# Three temperatures, three winning ranges

Holes in the inversion layer of a silicon transistor are slowed by charged centres, by lattice vibrations and by the rough oxide interface. Warming weakens the first obstacle and strengthens the second, so whether 200, 300 or 400 K gives the highest mobility depends on how many holes share the layer. The curves below come from a model with empirical power laws for a heavily doped body ($2.2\times10^{18}$ cm$^{-3}$). Its prefactors are chosen rather than fitted to a device.

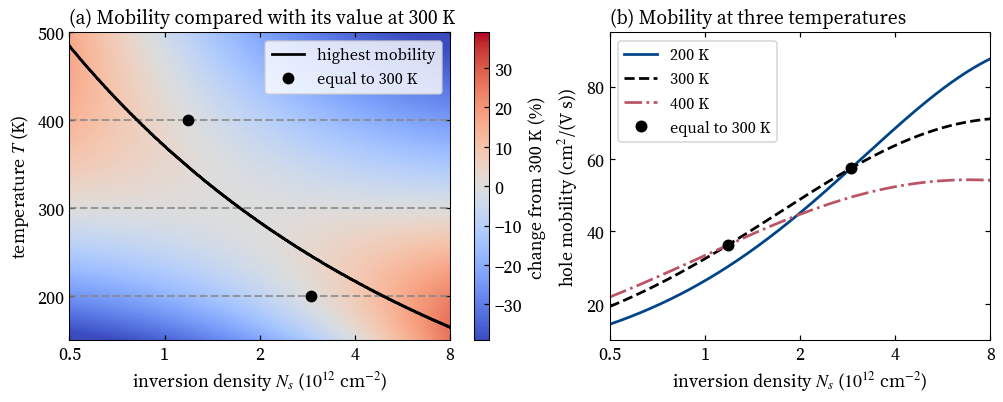

## Two slopes against each other

Treat the scattering rates as additive, itself an approximation (Matthiessen's rule). With $t = T/(300\ \mathrm{K})$, the mobility $\mu$ then follows

$$\frac{1}{\mu} = \frac{A}{N_s\,t} + B\,t^{1.75} + R .$$

The first term is Coulomb scattering from dopants and interface charge. It shrinks with $N_s$ because more holes screen the charges better, and with $t$ because faster holes are deflected less. The second term is phonon scattering, which grows as the lattice vibrates more. The third, roughness, has no explicit temperature dependence. $B$ and $R$ grow with the field that presses the holes against the interface, $B$ as its cube root and $R$ in proportion. Most of that field comes from the ionised dopants, so between the two dots it rises by only about a tenth; treat $B$ and $R$ as constants for now.

At fixed $N_s$, setting the temperature derivative to zero gives

$$\frac{A}{N_s\,t} = 1.75\,B\,t^{1.75}.$$

This is the black line in panel (a). Along it the two terms are not equal: Coulomb scattering is still 1.75 times as strong as phonon scattering, because the phonon term responds more steeply to temperature. More holes weaken the Coulomb term, so the balance moves to a lower temperature and the line descends.

The colours follow. Above the line, warming costs mobility; below it, warming helps. The 300 K row is neutral by construction, and a second pale band runs through the two dots, where the mobility has returned to its 300 K value. Go straight down from the upper dot to the 300 K row: you cross the black line on the way. Equal mobility at two temperatures means that a better one lies between them.

## Where each temperature wins

Panel (b) turns this into a choice among three options. To the left of the first dot the 400 K curve is on top, to the right of the second the 200 K curve is, and between them 300 K wins. Find where the 200 K and 400 K curves meet: the dashed curve passes above them. At that density, cooling by 100 K and warming by 100 K cost the same mobility, one through charged centres and the other through phonons.

How wide is the window in which 300 K wins? Equate the mobilities at its edges; $R$ cancels.

- **400 K against 300 K:** the Coulomb term falls by $0.25\,A/N_s$ and the phonon term rises by $0.654\,B$. They balance at $N_s = 0.382\,A/B$.
- **200 K against 300 K:** the Coulomb term rises by $0.5\,A/N_s$ and the phonon term falls by $0.508\,B$. They balance at $N_s = 0.984\,A/B$.

The ratio of the two densities is $0.984/0.382 \approx 2.6$, and neither $A$ nor $B$ is left in it. Read the densities of the two dots and divide: you get about 2.4. The growing field accounts for much of the difference. It makes $B$ larger at the denser edge, so phonons are stronger there and cooling starts to pay at a slightly lower density than the constant-$B$ estimate says.

The prefactors and the exponents therefore do separate jobs. Halve $A$, with fewer charged centres but the same field, and both edges move to roughly half their density. On the logarithmic axis the window slides left and keeps nearly the same width, since that width is set mainly by how steeply the two mechanisms depend on temperature.

Cost: the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
